# Differential lifetime in modulated free-carrier absorption

## Statement

A semiconductor layer is generated uniformly at the rate $G$ per volume. Its excess electron and hole densities are equal and are written $\Delta n$. The net recombination rate $U(\Delta n)$ depends on the instantaneous excess density, with $U(0)=0$ and $U'(\Delta n)>0$ for $\Delta n>0$. The surfaces do not recombine, so a uniform density has no gradient and drives no diffusion current. The balance is then

$$\frac{d\,\Delta n}{dt}=G-U(\Delta n).$$

In a steady state $G=U(\Delta n)$. Two lifetimes belong to it:

$$\tau=\frac{\Delta n}{U(\Delta n)}=\frac{\Delta n}{G},\qquad \tau_d=\frac{1}{U'(\Delta n)}=\frac{d\,\Delta n}{dG}.$$

The first is the actual lifetime, the second the differential lifetime. The following holds.

1. A small deviation from the steady state decays as $e^{-t/\tau_d}$.
2. Under a small sinusoidal modulation of the generation at angular frequency $\omega$, the free-carrier absorption lags by $\varphi=\arctan(\omega\tau_d)$.
3. If $U\propto\Delta n^m$ with $m>0$, then $\tau_d=\tau/m$.
4. For any $U$ that meets the premises, with $\Delta n$ rising continuously from zero as the generation rises from zero,

$$\tau(G)=\frac1G\int_0^G\tau_d(G')\,dG'.$$

5. Auger recombination at high injection has $m=3$, so the actual lifetime is three times the differential one.

The problems below prove these statements in order, and the last one applies them to a silicon wafer. A prime on $U$ denotes the derivative with respect to $\Delta n$; a prime on $G$ marks an integration variable.

## Problem 1: decay of a small deviation

The generation is held at $G$, and the density is displaced from its steady value $\Delta n$ to $\Delta n+\delta$. Show that to first order $\delta$ decays with the time constant $\tau_d=1/U'(\Delta n)$, and that this constant equals the slope $d\,\Delta n/dG$ of the steady-state curve.

### Solution

**Result.** $\delta(t)=\delta(0)\,e^{-t/\tau_d}$, with $\tau_d=1/U'(\Delta n)=d\,\Delta n/dG$.

**Proof.** Insert the displaced density into the balance and expand $U$ about the steady state:

$$\frac{d\delta}{dt}=G-U(\Delta n+\delta)=G-U(\Delta n)-U'(\Delta n)\,\delta+O(\delta^2).$$

The first two terms on the right cancel, because $G=U(\Delta n)$. To first order,

$$\frac{d\delta}{dt}=-\frac{\delta}{\tau_d},$$

and its solution is the stated exponential. Since $U'>0$, the deviation shrinks.

For the slope, differentiate $G=U(\Delta n)$ along the steady states. This gives $dG/d\,\Delta n=U'(\Delta n)$, and the reciprocal is $d\,\Delta n/dG=\tau_d$.

The actual lifetime is the slope of the straight line from the origin to the point $(G,\Delta n)$. The differential lifetime is the slope of the tangent at that point. The two agree when the tangent passes through the origin.

## Problem 2: phase lag of the absorption signal

The generation is now $G+g\cos\omega t$ with $g$ small compared with $G$. A probe beam crosses the layer of thickness $W$. Its absorption coefficient due to excess carriers is $\sigma\,\Delta n$, where $\sigma$ is the sum of the electron and hole cross sections. Find the periodic response of the density and of the absorption signal $S=-\delta I/I$, where $I$ is the transmitted steady intensity and $\delta I$ its modulation.

### Solution

**Result.** With $\varphi=\arctan(\omega\tau_d)$,

$$\delta(t)=g\,\tau_d\cos\varphi\,\cos(\omega t-\varphi),\qquad S(t)=\sigma W\,\delta(t).$$

**Proof.** To first order in $g$, the balance reads

$$\frac{d\delta}{dt}+\frac{\delta}{\tau_d}=g\cos\omega t.$$

Insert the trial function $\delta=A\cos(\omega t-\varphi)$ with $A=g\tau_d\cos\varphi$ and $\omega=\tan\varphi/\tau_d$. The left side becomes

$$g\left[\cos\varphi\cos(\omega t-\varphi)-\sin\varphi\sin(\omega t-\varphi)\right]=g\cos\omega t,$$

by the addition theorem for the cosine. The trial function therefore solves the equation. The difference of two solutions obeys the equation of Problem 1 and decays as $e^{-t/\tau_d}$, so every solution approaches this periodic one.

The transmitted intensity is proportional to $\exp(-\sigma W\,\Delta n)$. Its first-order relative change is $\delta I/I=-\sigma W\,\delta$, which gives $S=\sigma W\,\delta$. The absorption signal has the phase of the density. The transmitted intensity carries the opposite sign, so its phase differs by $\pi$ from that of $S$, and this $\pi$ has to be removed before the lag is evaluated.

The differential lifetime follows from the measured lag as

$$\tau_d=\frac{\tan\varphi}{\omega}.$$

Neither $\sigma$, $W$ nor $g$ enters this relation.

## Problem 3: power laws and the local exponent

Let $U=K\,\Delta n^m$ with constants $K>0$ and $m>0$. Find $\tau_d/\tau$ and the dependence of $\tau_d$ on $G$. Then give the relation between the two lifetimes when $U$ is not a power law.

### Solution

**Result.** For a power law,

$$\tau_d=\frac{\tau}{m},\qquad \tau_d=\frac{1}{m}\,K^{-1/m}\,G^{1/m-1}.$$

For any $U$ that meets the premises,

$$\frac{\tau}{\tau_d}=\frac{d\ln U}{d\ln\Delta n},$$

which defines the local exponent $m(\Delta n)$.

**Proof.** The definitions give

$$\frac{\tau}{\tau_d}=\frac{\Delta n}{U}\,U'(\Delta n)=\frac{d\ln U}{d\ln\Delta n}.$$

For $U=K\,\Delta n^m$ the logarithmic derivative is $m$, hence $\tau_d=\tau/m$. The steady state gives $\Delta n=(G/K)^{1/m}$. Division by $G$ yields $\tau=K^{-1/m}G^{1/m-1}$, and division by $m$ yields the second formula.

**Exponent from two readings.** The ratio of the differential lifetimes at generation rates $G_1$ and $G_2$ is $(G_2/G_1)^{1/m-1}$. Solved for the exponent,

$$m=\left[1+\frac{\ln(\tau_{d,2}/\tau_{d,1})}{\ln(G_2/G_1)}\right]^{-1}.$$

For $m=3$, an eightfold generation rate divides $\tau_d$ by 4.

**Check on the full cubic equation.** Take $m=3$ and let the deviation fall from $e\,\varepsilon\,\Delta n$ to $\varepsilon\,\Delta n$ at constant $G$, where $e$ is the base of natural logarithms. With $\delta=\varepsilon y\,\Delta n$, the balance without linearisation separates, and the elapsed time is

$$t=\tau\int_1^e\frac{\varepsilon\,dy}{(1+\varepsilon y)^3-1}.$$

For $\varepsilon=$ 10⁻⁴ the integral is 0.33328. It agrees with $1/3$ to within one part in a thousand, as $\tau_d=\tau/3$ requires.

## Problem 4: the actual lifetime from a generation scan

The differential lifetime is known at all generation rates from 0 to $G$. Recover the actual lifetime without a power law. Determine what is missing when the scan starts at $G_1>0$, and test the result on $U=a\,\Delta n+b\,\Delta n^2$ with $a,b>0$.

### Solution

**Result.**

$$\tau(G)=\frac1G\int_0^G\tau_d(G')\,dG'=\frac{G_1}{G}\,\tau(G_1)+\frac1G\int_{G_1}^G\tau_d(G')\,dG'.$$

**Proof.** Problem 1 gives $\tau_d(G')=d\,\Delta n/dG'$. Integration from $G_1$ to $G$ gives

$$\int_{G_1}^{G}\tau_d(G')\,dG'=\Delta n(G)-\Delta n(G_1).$$

Insert $\Delta n=G\tau$ at both ends and divide by $G$. This is the second form. As $G_1\to0$, the density $\Delta n(G_1)$ tends to zero by continuity, and the first form follows. The integral converges even where $\tau_d$ diverges at zero generation, as it does for power laws with $m>1$.

The actual lifetime is thus the mean of the differential lifetime over the generation rate. If $\tau_d$ falls as the generation rises, this mean exceeds the value of $\tau_d$ at the upper end.

**The missing part.** A scan from $G_1$ lacks the density $\Delta n(G_1)$. For a power law its share of the whole is

$$\frac{\Delta n(G_1)}{\Delta n(G)}=\left(\frac{G_1}{G}\right)^{1/m}.$$

With $m=3$, a scan that starts at $G/8$ lacks half of the integral. If it starts at a generation rate smaller than $G$ by a factor of 1000, it still lacks 10 percent. The start value $\tau(G_1)$ therefore has to be supplied, for instance as $m\,\tau_d(G_1)$ if the exponent is known from zero generation up to $G_1$.

**Test case.** For $U=a\,\Delta n+b\,\Delta n^2$, set $s=\sqrt{a^2+4bG}$. The positive root of $U=G$ and the inverse slope there are

$$\Delta n=\frac{s-a}{2b},\qquad \tau_d=\frac{1}{a+2b\,\Delta n}=\frac1s.$$

The integral over generation is

$$\int_0^G\frac{dG'}{\sqrt{a^2+4bG'}}=\frac{s-a}{2b}=\Delta n,$$

as required. Since $4bG=s^2-a^2$, division by $G$ gives $\tau=2/(a+s)$. The ratio $\tau/\tau_d=2s/(a+s)$ rises from 1 at zero generation towards 2 at large generation. No single factor converts $\tau_d$ into $\tau$ over the whole scan, but the integral does.

## Problem 5: the Auger exponent at high injection

An n-type semiconductor has a density $N$ of fully ionised donors, and its equilibrium hole density is set to zero. Recombination is by the Auger process alone:

$$U=C_n n^2p+C_p np^2,\qquad n=N+\Delta n,\quad p=\Delta n.$$

The coefficients $C_n$ and $C_p$ are positive constants. Find the local exponent and bound its distance from 3.

### Solution

**Result.** With $C=C_n+C_p$, $\kappa=C_n/C$ and $x=N/\Delta n$,

$$m=1+\frac1{1+x}+\frac1{1+\kappa x},\qquad 0\le 3-m\le\frac{2N}{\Delta n}.$$

**Proof.** Factor the rate:

$$U=\Delta n\,(N+\Delta n)\,(C\,\Delta n+C_nN).$$

The logarithmic derivative of a product is the sum of those of its factors:

$$m=1+\frac{\Delta n}{N+\Delta n}+\frac{C\,\Delta n}{C\,\Delta n+C_nN}.$$

Division of numerators and denominators by $\Delta n$ and $C\,\Delta n$ gives the stated form. Subtracted from 3, it leaves

$$3-m=\frac{x}{1+x}+\frac{\kappa x}{1+\kappa x}\le(1+\kappa)x\le2x,$$

because $0<\kappa<1$. The left side is not negative.

For $\Delta n\gg N$ the exponent tends to 3 and the rate to $U=C\,\Delta n^3$. This is the high-injection limit. For $\Delta n\ll N$ the exponent tends to 1, and the two lifetimes coincide. Between these limits $1<m<3$.

The passage of the local exponent between the two limits is plotted against $\Delta n/N=1/x$, with $\kappa$ held at 1/4 and at 3/4. Both curves rise from near 1 and approach 3 at high injection. In between, the smaller $\kappa$ gives the larger exponent at the same density.

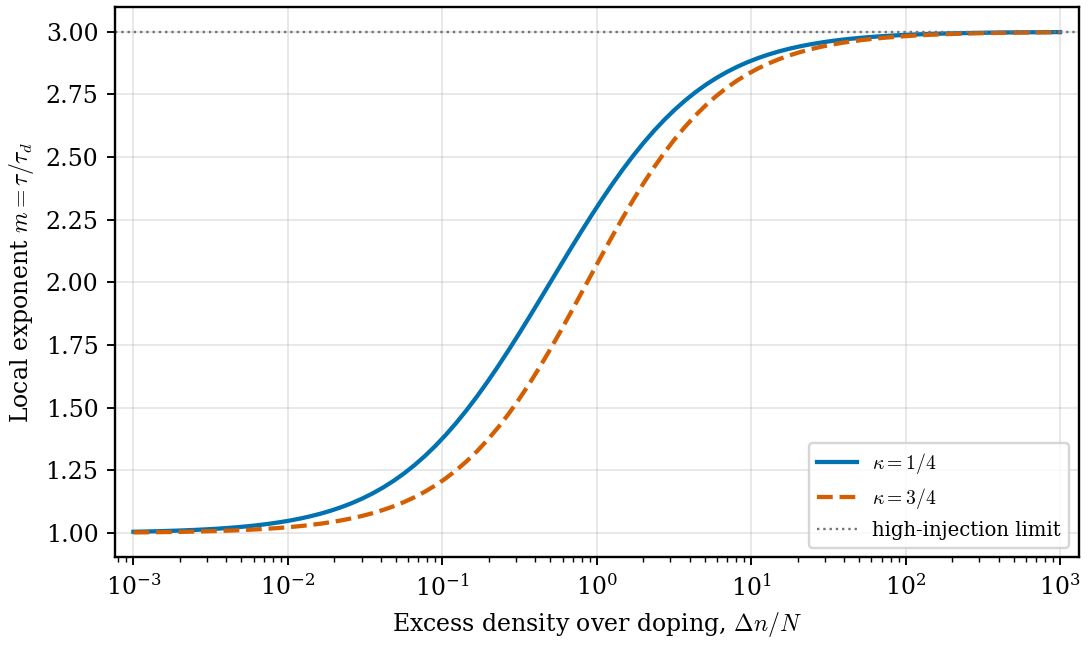

**A bound from measured quantities.** Since $m\ge1$, the density satisfies $\Delta n=G\tau=mG\tau_d\ge G\tau_d$. Therefore

$$3-m\le\frac{2N}{G\,\tau_d}.$$

The right side contains the doping, the generation rate and the differential lifetime. It does not presuppose $m=3$.

## Problem 6: Auger-limited silicon

A silicon wafer at 300 K is 0.02 cm thick and has a donor density of 10¹⁵ cm⁻³. It meets the premises of Problem 5 and is generated uniformly at 10²¹ cm⁻³ s⁻¹. The generation is modulated by 5 percent of this value at a frequency of 3000 Hz. The absorption signal of a probe at 1550 nm lags by 40°; this reading is set for the exercise. The free-carrier cross section is assumed to be 10⁻¹⁷ cm².

Find the two lifetimes, the excess density and the Auger coefficient $C$. Bound the effect of the doping on the lifetime, find the signal amplitude, and predict the lag at one eighth and at eight times the generation rate.

### Solution

**Result.** The differential lifetime is 4.45 × 10⁻⁵ s and the actual lifetime is 1.34 × 10⁻⁴ s. The excess density is 1.34 × 10¹⁷ cm⁻³, and the reading corresponds to $C=$ 4.20 × 10⁻³¹ cm⁶ s⁻¹. These values belong to the wafer of the exercise.

**Probe.** The photon energy $hc/\lambda$ is 0.800 eV. The band gap of silicon is 1.12 eV at 300 K (compiled value, Dahvyd Wing 2021). A probe photon thus does not by itself supply the gap energy, and generation by the probe is left out of the balance.

**Lifetimes.** Problem 2 gives $\tau_d=\tan\varphi/(2\pi f)$, and Problem 5 gives $m=3$ at high injection. Hence

$$\tau=3\,\tau_d,\qquad \Delta n=G\tau,\qquad C=\frac{G}{\Delta n^3}=\frac{1}{G^2\tau^3}.$$

Insertion of the data gives the values above. If $\tau_d$ were mistaken for $\tau$, the density would come out too small by a factor of 3, and the Auger coefficient too large by a factor of $3^3$.

**Doping.** The bound of Problem 5 gives $3-m\le$ 0.0449. The actual lifetime $m\tau_d$ therefore lies between 1.32 × 10⁻⁴ s and 1.34 × 10⁻⁴ s.

**Signal.** The density amplitude is $g\tau_d\cos\varphi$, which equals 1.71 × 10¹⁵ cm⁻³. With the assumed cross section, the amplitude $\sigma Wg\tau_d\cos\varphi$ of $S$ is 3.41 × 10⁻⁴. In the expansion of $C(\Delta n+\delta)^3$, the quadratic term divided by the linear term is $\delta/\Delta n$. At the amplitude of the modulation this ratio is 1.28 percent.

**Prediction.** With $U=C\,\Delta n^3$ and the same $C$, the density scales as $G^{1/3}$ and both lifetimes as $G^{-2/3}$. The modulation frequency is unchanged.

| Generation rate (cm⁻³ s⁻¹) | $\Delta n$ (cm⁻³) | $\tau$ (s) | $\tau_d$ (s) | Lag (degrees) |
|---|---|---|---|---|
| 1.25 × 10²⁰ | 6.68 × 10¹⁶ | 5.34 × 10⁻⁴ | 1.78 × 10⁻⁴ | 73.4 |
| 10²¹ | 1.34 × 10¹⁷ | 1.34 × 10⁻⁴ | 4.45 × 10⁻⁵ | 40 |
| 8.00 × 10²¹ | 2.67 × 10¹⁷ | 3.34 × 10⁻⁵ | 1.11 × 10⁻⁵ | 11.8 |

From each row to the next, $\tan\varphi$ falls by a factor of 4. Put into the two-reading formula of Problem 3, this factor returns $m=3$. A different factor would contradict the cubic law.